# Random telegraph signal of a single trap: margin comments

One trap in the HfO$_2$ layer of a gate stack exchanges electrons with the channel of an n-channel FinFET, and the drain current jumps between two values. The comments below concern three statements about the mean capture time $\tau_c$, the mean emission time $\tau_e$ and the current step $\Delta I$:

$$\frac{\tau_c}{\tau_e}=g\,e^{(E_T-E_F)/kT},\qquad \operatorname{var}I=\Delta I^2\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2},$$

$$S(f)=\frac{4\,\Delta I^2}{(\tau_c+\tau_e)\left[(1/\tau_c+1/\tau_e)^2+(2\pi f)^2\right]}.$$

A fourth statement, that many traps with log-uniformly spread times give $1/f$ noise, follows from the third under premises stated in comment 8.

**Premises.**

1. The trap has two charge states: empty, $n=0$, and filled with one more electron, $n=1$. Temperature and biases are constant.
2. In a short time $dt$ an empty trap captures an electron with probability $dt/\tau_c$, and a filled trap emits its electron with probability $dt/\tau_e$, whatever happened before. Corrections are of higher order in $dt$.
3. The trap exchanges electrons with the channel alone. The channel electrons are in equilibrium at temperature $T$ and electrochemical potential $E_F$.
4. The current is $I(t)=I_0-\Delta I\,n(t)$ with constant $I_0$ and constant $\Delta I>0$.
5. The process is observed in its stationary state.

**Conventions.** Energies are electron energies, $k$ is the Boltzmann constant, $q>0$ is the elementary charge, and $\omega=2\pi f$. The spectrum is one-sided: its integral over $f>0$ is the variance.

## 1. On "the dwell times are exponential"

The capture time is the time spent *empty*, waiting for a capture. By premise 4 it is therefore the dwell time at the higher current, and the emission time is the dwell time at the lower current.

Let $Q(t)$ be the probability that a trap found empty at time zero has captured nothing up to $t$. To survive until $t+dt$ it must survive until $t$ and then escape capture during $dt$. Premise 2 makes the second factor independent of the first, so

$$Q(t+dt)=Q(t)\left(1-\frac{dt}{\tau_c}\right)\quad\Rightarrow\quad \frac{dQ}{dt}=-\frac{Q}{\tau_c},\qquad Q(0)=1 .$$

The solution is $Q=e^{-t/\tau_c}$, and the density of dwell times is $-dQ/dt=e^{-t/\tau_c}/\tau_c$. Its first two moments are

$$\int_0^\infty t\,\frac{e^{-t/\tau_c}}{\tau_c}\,dt=\tau_c,\qquad \int_0^\infty t^2\,\frac{e^{-t/\tau_c}}{\tau_c}\,dt=2\tau_c^2 .$$

The first moment justifies the name *mean* capture time for the constant in premise 2. The variance is $2\tau_c^2-\tau_c^2=\tau_c^2$, so the standard deviation of a single dwell equals its mean. The same steps with $\tau_e$ hold for the filled state.

The clock may be started at any moment while the trap is empty, because $Q(s+t)/Q(s)=Q(t)$. The remaining waiting time has the same distribution as a whole dwell.

## 2. On "the trap is filled for a fraction $\tau_e/(\tau_c+\tau_e)$ of the time"

Let $p(t)$ be the probability of $n=1$. Captures feed it from the empty state and emissions drain it:

$$\frac{dp}{dt}=\frac{1-p}{\tau_c}-\frac{p}{\tau_e}.$$

In the stationary state the left side vanishes, and

$$\bar p=\frac{1/\tau_c}{1/\tau_c+1/\tau_e}=\frac{\tau_e}{\tau_c+\tau_e},\qquad \frac{1-\bar p}{\bar p}=\frac{\tau_c}{\tau_e}.$$

An *emission* time longer than the capture time means a mostly *filled* trap. The second relation is the bridge from kinetics to thermodynamics: whatever fixes the occupancy fixes the ratio of the two times.

## 3. On "$\tau_c/\tau_e=g\exp[(E_T-E_F)/kT]$"

Two points need care here: what $E_T$ is, and which way up $g$ stands.

Let $E_0$ and $E_1$ be the energies of the empty and the filled trap, each with the lattice relaxed for its own charge state. Let $g_0$ and $g_1$ be the numbers of electronic microstates at these energies. The vibrational partition functions of the two charge states are taken as equal, so that they cancel. The grand canonical weights are then

$$w_0=g_0\,e^{-E_0/kT},\qquad w_1=g_1\,e^{-(E_1-E_F)/kT},$$

since the filled trap has taken one electron from a reservoir at $E_F$. With $E_T=E_1-E_0$,

$$\frac{\tau_c}{\tau_e}=\frac{1-\bar p}{\bar p}=\frac{w_0}{w_1}=\frac{g_0}{g_1}\,e^{(E_T-E_F)/kT},\qquad g=\frac{g_0}{g_1}.$$

Thus $E_T$ is the thermodynamic charge transition level with the electronic degeneracy written separately. It is a difference between two relaxed states, not the energy of a vertical transition at frozen atomic positions. The factor $g$ is the degeneracy of the *empty* state over that of the *filled* state. For one empty microstate and two spin states of the filled trap, $g=1/2$.

The kinetic origin of $g$ can be made explicit. Let each empty microstate go to each filled microstate at the rate $r$, and let each reverse step have the rate $r'$. Detailed balance for one such pair gives $r'/r=e^{(E_T-E_F)/kT}$. An empty trap has $g_1$ final states, so $1/\tau_c=g_1r$. A filled trap has $g_0$ final states, so $1/\tau_e=g_0r'$. Division gives $\tau_c/\tau_e=g_0r'/(g_1r)$, the same result. Since all microstates of one charge state have the same total exit rate, premise 2 remains valid after they are merged into a single state.

Equal times occur where $g\,e^{(E_T-E_F)/kT}=1$, that is at

$$E_F=E_T+kT\ln g .$$

For $g=1/2$ this lies $kT\ln2$ below $E_T$. The ratio fixes the level but neither of the two times: multiplying both rates by a common factor leaves it unchanged.

## 4. On "the variance is $\Delta I^2\tau_c\tau_e/(\tau_c+\tau_e)^2$"

Because $n$ is 0 or 1, $n^2=n$, and the mean of $n^2$ is $\bar p$. Hence

$$\operatorname{var}n=\bar p-\bar p^2=\bar p(1-\bar p)=\frac{\tau_c\tau_e}{(\tau_c+\tau_e)^2}.$$

The constant $I_0$ drops out of the variance and the factor $-\Delta I$ enters squared, which gives the stated result. No property of the dwell-time distribution beyond the occupancy was used.

Writing $\bar p(1-\bar p)=\tfrac14-(\bar p-\tfrac12)^2$ shows that the variance is largest at $\tau_c=\tau_e$, where the root-mean-square current fluctuation is $\Delta I/2$.

## 5. On "the correlation decays at the rate $1/\tau_c+1/\tau_e$"

Two mean times might suggest two decay rates. The equation of comment 2 has one. With $\lambda=1/\tau_c+1/\tau_e$ and $\bar p=1/(\lambda\tau_c)$ it reads

$$\frac{dp}{dt}=\frac1{\tau_c}-\lambda p=-\lambda(p-\bar p)\quad\Rightarrow\quad p(t)=\bar p+[p(0)-\bar p]\,e^{-\lambda t}.$$

The rates add because a deviation from $\bar p$ is reduced by both processes: a surplus of filled traps raises the emission flow *and* lowers the capture flow. The relaxation time

$$\tau_0=\frac1\lambda=\frac{\tau_c\tau_e}{\tau_c+\tau_e}$$

is shorter than either dwell time.

The product $n(0)n(t)$ equals 1 when the trap is filled at both moments, and 0 otherwise. Its mean is the probability $\bar p$ of being filled at first, times the probability of being filled at $t$ given that start. The latter is $p(t)$ with $p(0)=1$. For $t\ge0$,

$$\langle n(0)n(t)\rangle-\bar p^2=\bar p\left[\bar p+(1-\bar p)e^{-\lambda t}\right]-\bar p^2=\bar p(1-\bar p)\,e^{-\lambda t}.$$

The trap may be filled at both moments after any even number of transitions in between. The conditional probability contains all these histories, whereas the survival probability $e^{-t/\tau_e}$ contains the history without transitions alone. Stationarity makes the covariance even in $t$, so the current has

$$C(t)=\operatorname{var}I\;e^{-\lambda|t|}.$$

## 6. On "the spectrum is a Lorentzian", and on its factor 4

By the Wiener–Khinchin theorem the two-sided spectrum is the Fourier transform of $C$. As $C$ is even, this equals $2\int_0^\infty C\cos\omega t\,dt$. Folding the negative frequencies onto the positive ones doubles it:

$$S(f)=4\int_0^\infty C(t)\cos(\omega t)\,dt .$$

The integral follows from the complex exponential:

$$\int_0^\infty e^{-\lambda t}\cos\omega t\,dt=\operatorname{Re}\frac{1}{\lambda-i\omega}=\frac{\lambda}{\lambda^2+\omega^2}.$$

Therefore

$$S(f)=4\operatorname{var}I\,\frac{\lambda}{\lambda^2+\omega^2}.$$

The prefactor simplifies because one factor $\tau_c\tau_e/(\tau_c+\tau_e)$ of the variance is $1/\lambda$:

$$\lambda\operatorname{var}I=\lambda\,\frac{\Delta I^2}{\lambda(\tau_c+\tau_e)}=\frac{\Delta I^2}{\tau_c+\tau_e}.$$

Insertion gives the stated spectrum. Subtracting the mean in $C$ has removed the delta function at $f=0$ that the direct current would produce.

The normalisation can be checked by integrating back:

$$\int_0^\infty S\,df=4\operatorname{var}I\int_0^\infty\frac{\lambda\,df}{\lambda^2+4\pi^2f^2}=4\operatorname{var}I\cdot\frac1{2\pi}\cdot\frac\pi2=\operatorname{var}I .$$

## 7. On reading the trap parameters from the spectrum

**Plateau and corner.** At $f\to0$ the spectrum tends to $S(0)=4\operatorname{var}I/\lambda$. It has fallen to half of this at $\omega=\lambda$, so the corner frequency is $f_c=\lambda/2\pi$. The corner gives the *sum* of the rates.

**Tail.** For $\omega/\lambda\to\infty$,

$$\omega^2S(f)\to\frac{4\,\Delta I^2}{\tau_c+\tau_e}.$$

One capture and one emission take the mean time $\tau_c+\tau_e$ together. The tail therefore counts current steps: at a given $\Delta I$ its height is proportional to the number of cycles per unit time.

**Peak of $fS$.** Multiplication by $f=\omega/2\pi$ gives

$$fS(f)=\frac{2\operatorname{var}I}{\pi}\,\frac{1}{\lambda/\omega+\omega/\lambda}\le\frac{\operatorname{var}I}{\pi},$$

because a positive number plus its reciprocal is at least 2. Equality holds at $f=f_c$, so a plot of $fS$ shows the corner as a maximum of height $\operatorname{var}I/\pi$.

**What the spectrum leaves open.** $S$ is unchanged when $\tau_c$ and $\tau_e$ are interchanged. If $\Delta I$ is read from the current trace and $v=\operatorname{var}I/\Delta I^2$, then $\bar p(1-\bar p)=v$ has the roots

$$\bar p=\tfrac12\left(1\pm\sqrt{1-4v}\right),\qquad \tau_c=\frac1{\lambda\bar p},\qquad \tau_e=\frac1{\lambda(1-\bar p)}.$$

The trace decides between the signs: the plus sign applies when the lower current lasts longer on average. Without this choice the sign of $\ln(\tau_c/\tau_e)$ is unknown, and the level $E_T$ is not determined.

**Statistical error of the level.** Suppose a trace contains $N$ complete dwells of each kind, all transitions being resolved. The level follows from the sample means $m_c$ and $m_e$ as $E_T-E_F=kT[\ln(m_c/m_e)-\ln g]$. The sum of $N$ independent exponential dwells, in units of their mean, is a variable $X$ with density $X^{N-1}e^{-X}/\Gamma(N)$. Hence

$$\langle e^{s\ln X}\rangle=\langle X^s\rangle=\frac{\Gamma(N+s)}{\Gamma(N)}.$$

The second derivative of the logarithm of this function at $s=0$ is the variance of $\ln X$, namely the trigamma function $\psi_1(N)$. The dwells of the two kinds are independent, so their variances add, and the standard error is

$$\sigma_E=kT\sqrt{2\,\psi_1(N)} .$$

The means of the two logarithms are shifted by the same amount, which cancels in the difference.

## 8. On "a log-uniform spread of times sums to $1/f$"

The time to be spread is the relaxation time $\tau_0$, and the variance must not vary with it. Take $M$ independent traps with the same $\Delta I$ and the same $\bar p$. Independence makes their covariances add, and so their spectra add. Let $\ln\tau_0$ be uniformly distributed between $\ln\tau_1$ and $\ln\tau_2$, so that $\tau_0$ has the density $1/(L\tau_0)$ with $L=\ln(\tau_2/\tau_1)$.

Tunnelling provides such a distribution under simple premises. Let both rates of a trap at depth $z$ carry the factor $e^{-z/z_0}$, and let $E_T-E_F$ be the same at all depths. Then $\tau_0\propto e^{z/z_0}$ while $\bar p$ is constant, and a uniform density of traps in $z$ is a uniform density in $\ln\tau_0$.

In terms of $\tau_0$ one trap contributes $4\operatorname{var}I\,\tau_0/(1+\omega^2\tau_0^2)$. The factor $\tau_0$ cancels against the density, and the expected total is

$$S_M(f)=\frac{4M\operatorname{var}I}{L}\int_{\tau_1}^{\tau_2}\frac{d\tau_0}{1+\omega^2\tau_0^2}=\frac{2M\operatorname{var}I}{\pi Lf}\left[\arctan\omega\tau_2-\arctan\omega\tau_1\right].$$

In the limit $\omega\tau_1\to0$, $\omega\tau_2\to\infty$ the bracket tends to $\pi/2$, and

$$S_M(f)\to\frac{M\operatorname{var}I}{f\,\ln(\tau_2/\tau_1)} .$$

At finite limits the bracket is $\pi/2-\arctan(1/\omega\tau_2)-\arctan(\omega\tau_1)$. Since $\arctan y\le y$ for $y\ge0$, the spectrum lies below the $1/f$ law by a fraction of at most $(2/\pi)(\omega\tau_1+1/\omega\tau_2)$.

## 9. On "the gate moves the level"

The trap sits inside the dielectric, so $E_T$ shifts against $E_F$ with the voltage across the stack. Treat the side wall of the fin as planar, with an interfacial layer of thickness $t_i$ and relative permittivity $\kappa_i$ next to the channel, and an HfO$_2$ layer of thickness $t_h$ and relative permittivity $\kappa_h$ next to the gate. The trap lies at a distance $x$ inside the HfO$_2$. Channel surface and gate are equipotentials, and $V$ is the potential of the gate minus that of the channel surface.

Without other charge in the layers the displacement is uniform, and the potential drop over each piece is proportional to its thickness divided by its permittivity. The part of $V$ that falls between channel and trap is

$$\eta=\frac{t_i/\kappa_i+x/\kappa_h}{t_i/\kappa_i+t_h/\kappa_h}.$$

A positive $V$ lowers the energy of an electron at the trap by $q\eta V$. The polarisation energy due to the trap's own charge does not depend on $V$ in this linear model and is counted in the level. With $E_F$ fixed relative to the band edges at the channel surface, and $\Delta_0$ the value of $E_T-E_F$ at $V=0$,

$$E_T-E_F=\Delta_0-q\eta V,\qquad \frac{d\ln(\tau_c/\tau_e)}{dV}=-\frac{q\eta}{kT}.$$

The ratio falls by a factor of ten for each increase of $V$ by $kT\ln10/(q\eta)$. Equal times occur at $V_{=}=(\Delta_0+kT\ln g)/(q\eta)$.

## 10. Numerical illustration: a model trap in an HfO$_2$ gate stack

The temperature is 300 K and the voltage across the stack is 0.6 V. All device and trap parameters are assumed values of a model FinFET:

- layers: $t_i$ = 0.8 nm with $\kappa_i$ = 4, and $t_h$ = 2 nm with $\kappa_h$ = 20;
- trap: depth $x$ = 0.5 nm, $\Delta_0$ = 0.46 eV, $g=1/2$, $\tau_e$ = 20 ms;
- current step: $\Delta I$ = 20 nA.

**Level and times.** The potential fraction is $\eta$ = 0.750, which places the level at $E_T-E_F$ = 10.0 meV. The ratio is $\tau_c/\tau_e$ = 0.736, and hence $\tau_c$ = 14.7 ms. The level lies above $E_F$, yet the trap is filled for a fraction 0.576 of the time, more than half, because the filled state has two microstates. The times would be equal at $V_{=}$ = 0.589 V, and the ratio changes tenfold per 79.4 mV.

**Noise.** The root-mean-square fluctuation is 9.88 nA. The relaxation rate is $\lambda$ = 118 s$^{-1}$, which puts the corner at $f_c$ = 18.8 Hz. The plateau is $S(0)$ = 3.31 nA$^2$/Hz, and at 10 Hz the spectrum is 2.58 nA$^2$/Hz.

The full spectrum of this trap lies below both its plateau $S(0)$ and its $1/f^2$ tail, all three plotted against frequency at 0.6 V and 300 K. It follows the plateau at low frequencies and the tail at high ones. The two limits cross at the corner $f_c$, where the full spectrum is half their common value.

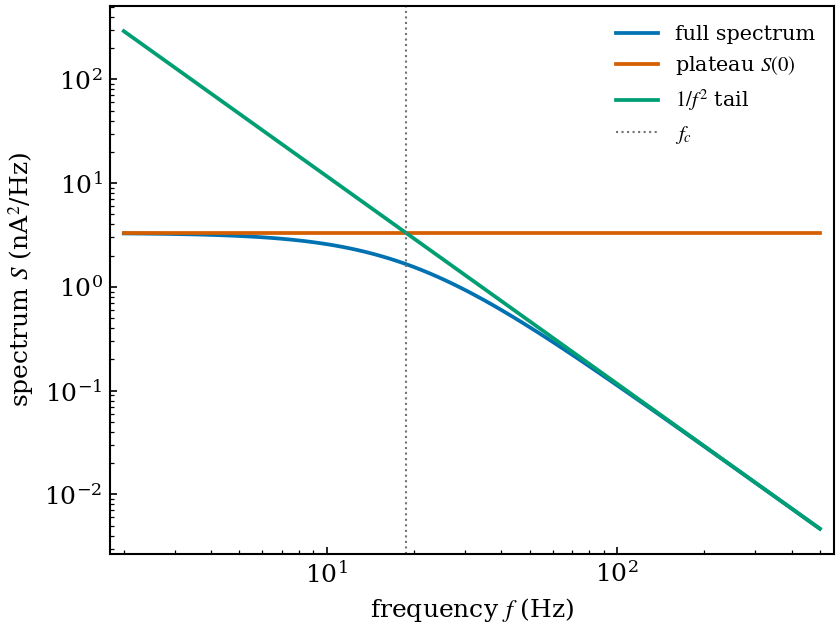

**Accuracy of the level.** A trace with 200 dwells of each kind lasts 6.94 s on average and gives $E_T-E_F$ with a standard error of 2.59 meV.